\section{Minimum channel length set by donor ingress}

A model InGaZnO channel of length $L$ lies between two hydrogen-rich contacts and is annealed at 400 $^\circ$C for one hour (3600 s). The donor density $N(x,t)$ starts at zero, diffuses along $x$ with constant diffusivity $D$, and is held at $N_s$ at both ends. The channel survives if some part of it keeps $N<N_c$, where $0<N_c<N_s$.

A single contact on a semi-infinite film gives $N=N_s\,\mathrm{erfc}[x/(2\sqrt{Dt})]$, so its front reaches
\begin{equation}
d=2\sqrt{Dt}\,\mathrm{erfc}^{-1}(N_c/N_s).
\end{equation}
The second contact raises $N$ throughout the channel. Hence $L>2d$ is necessary but not sufficient. With both ends held at $N_s$, $N$ rises with time at every interior point, so $\partial^2N/\partial x^2=D^{-1}\partial N/\partial t>0$, and by symmetry the minimum lies at the centre. Summing image terms there gives the threshold
\begin{equation}
L_{\min}=4z\sqrt{Dt},\qquad
2\sum_{n=0}^{\infty}(-1)^n\,\mathrm{erfc}[(2n+1)z]=\frac{N_c}{N_s}.
\label{eq:lmin}
\end{equation}
The channel survives for $L>L_{\min}$.

The assumed parameters are $D=0.01$ nm$^2$/s at 400 $^\circ$C, $N_s=0.1$ nm$^{-3}$ and $N_c=0.001$ nm$^{-3}$. They give $z=1.98$ and $L_{\min}=47.6$ nm, against $2d=43.7$ nm.

\subsection*{Question}
How does $L_{\min}$ respond if, with all else fixed,
\begin{enumerate}
\item the anneal lasts 900 s;
\item the anneal temperature is 350 $^\circ$C;
\item $N_s$ is lowered to 0.01 nm$^{-3}$;
\item one contact is replaced by a hydrogen-free, impermeable one?
\end{enumerate}

\subsection*{Reasoning}
All four changes reduce donor ingress, so each shortens $L_{\min}$.
\begin{enumerate}
\item The ratio $N_c/N_s$ fixes $z$, leaving $L_{\min}\propto\sqrt t$. A quarter of the time halves the length.
\item Let $D\propto\exp(-E_a/k_BT)$, with an assumed $E_a=1.0$ eV. The square root passes on half the activation energy:
\begin{equation}
\frac{L_{\min}(T_2)}{L_{\min}(T_1)}=\exp\left[-\frac{E_a}{2k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right].
\end{equation}
\item Here $z$ changes. Keeping the first term of the sum and the factor $e^{-z^2}$ of $\mathrm{erfc}\,z$ gives the estimate $z\approx\sqrt{\ln(2N_s/N_c)}$. The response is therefore logarithmic, with an estimated length ratio of 0.752.
\item By symmetry, no flux crosses the centre of the original channel. Either half therefore already solves the problem with one impermeable end, and $L_{\min}$ halves.
\end{enumerate}

\subsection*{Calculation}
Solving Eq.~(\ref{eq:lmin}) again for the third change gives $z=1.39$. The other three follow from the scalings above.

\begin{center}
\begin{tabular}{lcc}
Change & $L_{\min}$ (nm) & Ratio to original \\
\hline
Shorter anneal & 23.8 & 0.500 \\
Lower temperature & 23.9 & 0.501 \\
Lower source density & 33.3 & 0.698 \\
One impermeable contact & 23.8 & 0.500 \\
\end{tabular}
\end{center}

In this model, the tenfold cut in source density shortens $L_{\min}$ least of the four changes: it acts through the logarithm, whereas time and diffusivity act through a square root.

Dividing $N_s$ by a given factor shortens $L_{\min}$ less than dividing $t$ or $D$ by the same factor, as the plot shows for factors up to 10. Each curve starts from $N_s=0.1$ nm$^{-3}$, $t=3600$ s and $D=0.01$ nm$^2$/s and changes only the quantity named, with $N_c=0.001$ nm$^{-3}$ throughout. At a factor of 10, $L_{\min}$ is still 33.3 nm for the reduced source density, but only 15.1 nm for the reduced time or diffusivity.

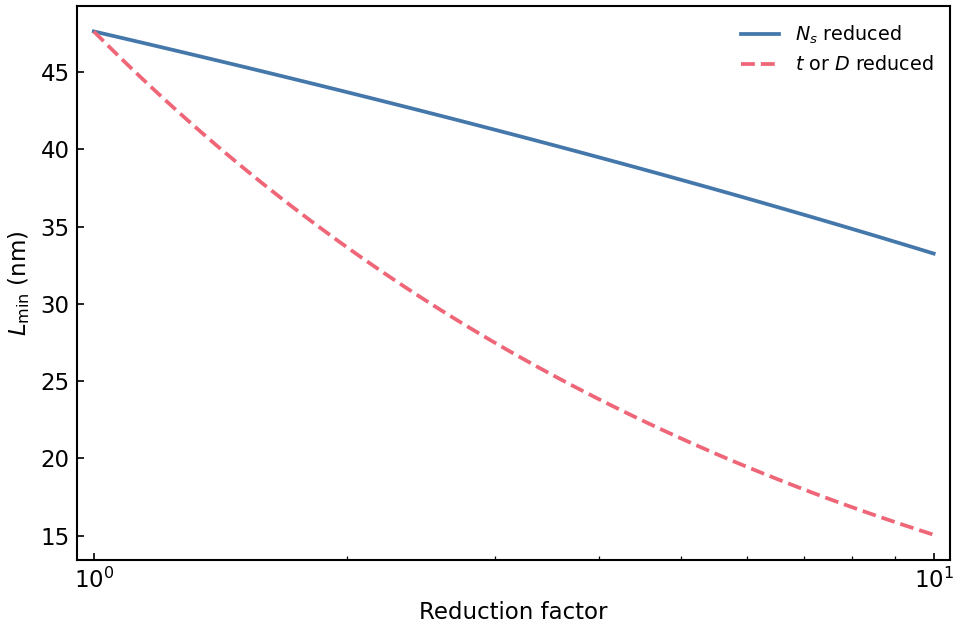

